# Oxygen window for vertical cryogenic vias

## Result

Fluorine atoms etch a silicon via, and adsorbed oxygen blocks them. The floor etches while the wall does not if and only if

$$bJ_F\;\le\; sJ_O\,\frac{1-c}{c}\;<\;bJ_F+YJ_i .$$

In terms of the oxygen flux, the window is $J_-\le J_O<J_+$ with

$$J_-=\frac{c\,bJ_F}{s(1-c)},\qquad J_+=J_-+\frac{c\,YJ_i}{s(1-c)} .$$

**Premises and conventions**

- $J_O$, $J_F$ and $J_i$ are the arriving fluxes of O atoms, F atoms and ions per area and time. Wall and floor receive the same $J_O$ and the same $J_F$; ions strike the floor alone.
- Each surface site holds at most one O atom, and $\theta$ is the fraction of occupied sites.
- An O atom sticks with probability $s$ on an empty site and does not stick on an occupied one.
- An F atom arriving at an occupied site removes its O atom with probability $b$. An ion removes $Y\theta$ O atoms on average.
- Etching stops where $\theta\ge c$ and proceeds where $\theta<c$, with $0<c<1$. Coverages are steady, and all fluxes and $s$, $b$, $Y$ are positive.

## Question

A model process has $J_F=$ 10¹⁸, $J_i=$ 10¹⁶ and $J_O=$ 10¹⁷, all in $\mathrm{cm^{-2}\,s^{-1}}$. The assumed parameters on the cold wafer are $b=$ 0.001, $s=$ 0.1, $Y=$ 0.5 and $c=$ 0.8. The wafer then warms, and $b$ rises by a factor $r=$ 10 while everything else stays fixed.

What happens to the window and to the via? Starting each time from the warm wafer, what follows from each of these single changes?

1. The ion flux is doubled.
2. The fluorine flux is divided by $r$.
3. The sticking probability is halved.
4. The oxygen flux is raised fivefold.

## Prediction by reasoning

**Warming.** The lower edge is proportional to $b$, so it rises by the factor $r$. The width $J_+-J_-$ does not contain $b$, so the upper edge moves up by the same amount as the lower one. At fixed $J_O$ both coverages fall, which endangers the wall and not the etching of the floor.

**Change 1.** The lower edge stays and the width doubles. Wall coverage does not depend on $J_i$, so more ions cannot restore a wall that has lost its protection.

**Change 2.** The window contains $b$ and $J_F$ through their product alone. Dividing $J_F$ by $r$ therefore restores the cold window and both cold coverages.

**Change 3.** Both edges are proportional to $1/s$, so both double. At fixed $J_O$ the wall coverage falls further.

**Change 4.** The window stays, and the operating point moves up within the scale of oxygen flux. The via is vertical again if the new flux lies between the warm edges.

## Calculation

Fluxes are in $\mathrm{cm^{-2}\,s^{-1}}$.

| Case | $J_-$ | $J_+$ | $J_O$ | $\theta_{\text{wall}}$ | $\theta_{\text{floor}}$ | Vertical? |
|---|---|---|---|---|---|---|
| Cold | 4.00 × 10¹⁶ | 2.40 × 10¹⁷ | 10¹⁷ | 0.909 | 0.625 | yes |
| Warm | 4.00 × 10¹⁷ | 6.00 × 10¹⁷ | 10¹⁷ | 0.500 | 0.400 | no |
| Warm, $2J_i$ | 4.00 × 10¹⁷ | 8.00 × 10¹⁷ | 10¹⁷ | 0.500 | 0.333 | no |
| Warm, $J_F/r$ | 4.00 × 10¹⁶ | 2.40 × 10¹⁷ | 10¹⁷ | 0.909 | 0.625 | yes |
| Warm, $s/2$ | 8.00 × 10¹⁷ | 1.20 × 10¹⁸ | 10¹⁷ | 0.333 | 0.250 | no |
| Warm, $5J_O$ | 4.00 × 10¹⁷ | 6.00 × 10¹⁷ | 5.00 × 10¹⁷ | 0.833 | 0.769 | yes |

In each "no" row the wall coverage lies below $c$, so wall and floor both etch.

At the original oxygen flux the wall stays protected until $b$ has risen by the factor

$$x_*=\frac{J_O}{J_-}=\frac{sJ_O(1-c)}{c\,bJ_F},$$

evaluated with the cold $b$. Here $x_*=$ 2.50, which is less than $r$.

A stronger statement covers every oxygen flux. The cold and warm windows have no common point when the warm lower edge reaches the cold upper edge:

$$r\;\ge\;1+\frac{YJ_i}{bJ_F}.$$

The right side is 6 for the cold wafer, again less than $r$. In this model, no oxygen flux gives a vertical via at both temperatures with the other fluxes unchanged.

The plot below shows both window edges as $b$ rises from its cold value of 0.001, with $J_F=$ 10¹⁸ and $J_i=$ 10¹⁶ in $\mathrm{cm^{-2}\,s^{-1}}$, $s=$ 0.1, $Y=$ 0.5 and $c=$ 0.8 held fixed. The via is vertical between the two parallel lines, and the lower one passes the original oxygen flux at a factor of 2.50. At a factor of 6 it reaches the cold upper edge, and from there on the window shares no oxygen flux with the cold one.

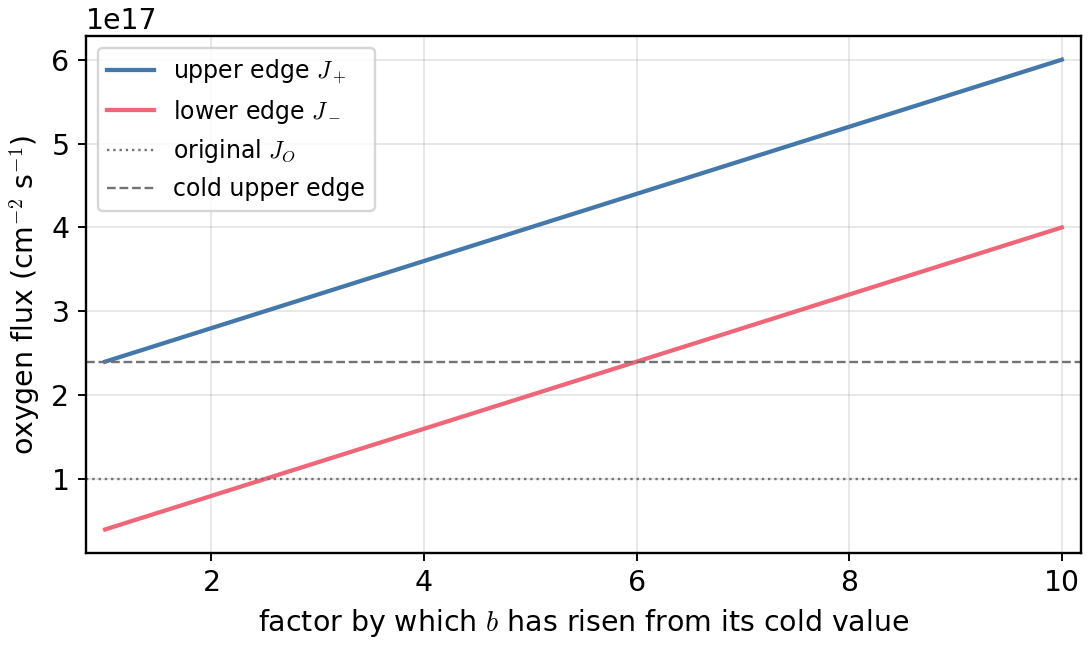

## Proof

Let $n$ be the number of sites per area, $A=sJ_O$, and $B$ the removal rate per area at full coverage. Then

$$n\frac{d\theta}{dt}=A(1-\theta)-B\theta ,$$

$$\theta(t)=\frac{A}{A+B}+\left(\theta(0)-\frac{A}{A+B}\right)e^{-(A+B)t/n}.$$

Every initial coverage thus tends to $\theta=A/(A+B)$. On the wall $B=bJ_F$, and on the floor $B=bJ_F+YJ_i$. Subtracting the threshold gives

$$\theta-c=\frac{(1-c)A-cB}{A+B}.$$

The denominator is positive, so $\theta\ge c$ is equivalent to $A(1-c)/c\ge B$. Applied to the wall, this gives the left inequality. The floor must satisfy the opposite condition, $\theta<c$, which gives the right inequality. Solving both for $J_O$ yields $J_-$ and $J_+$. $\blacksquare$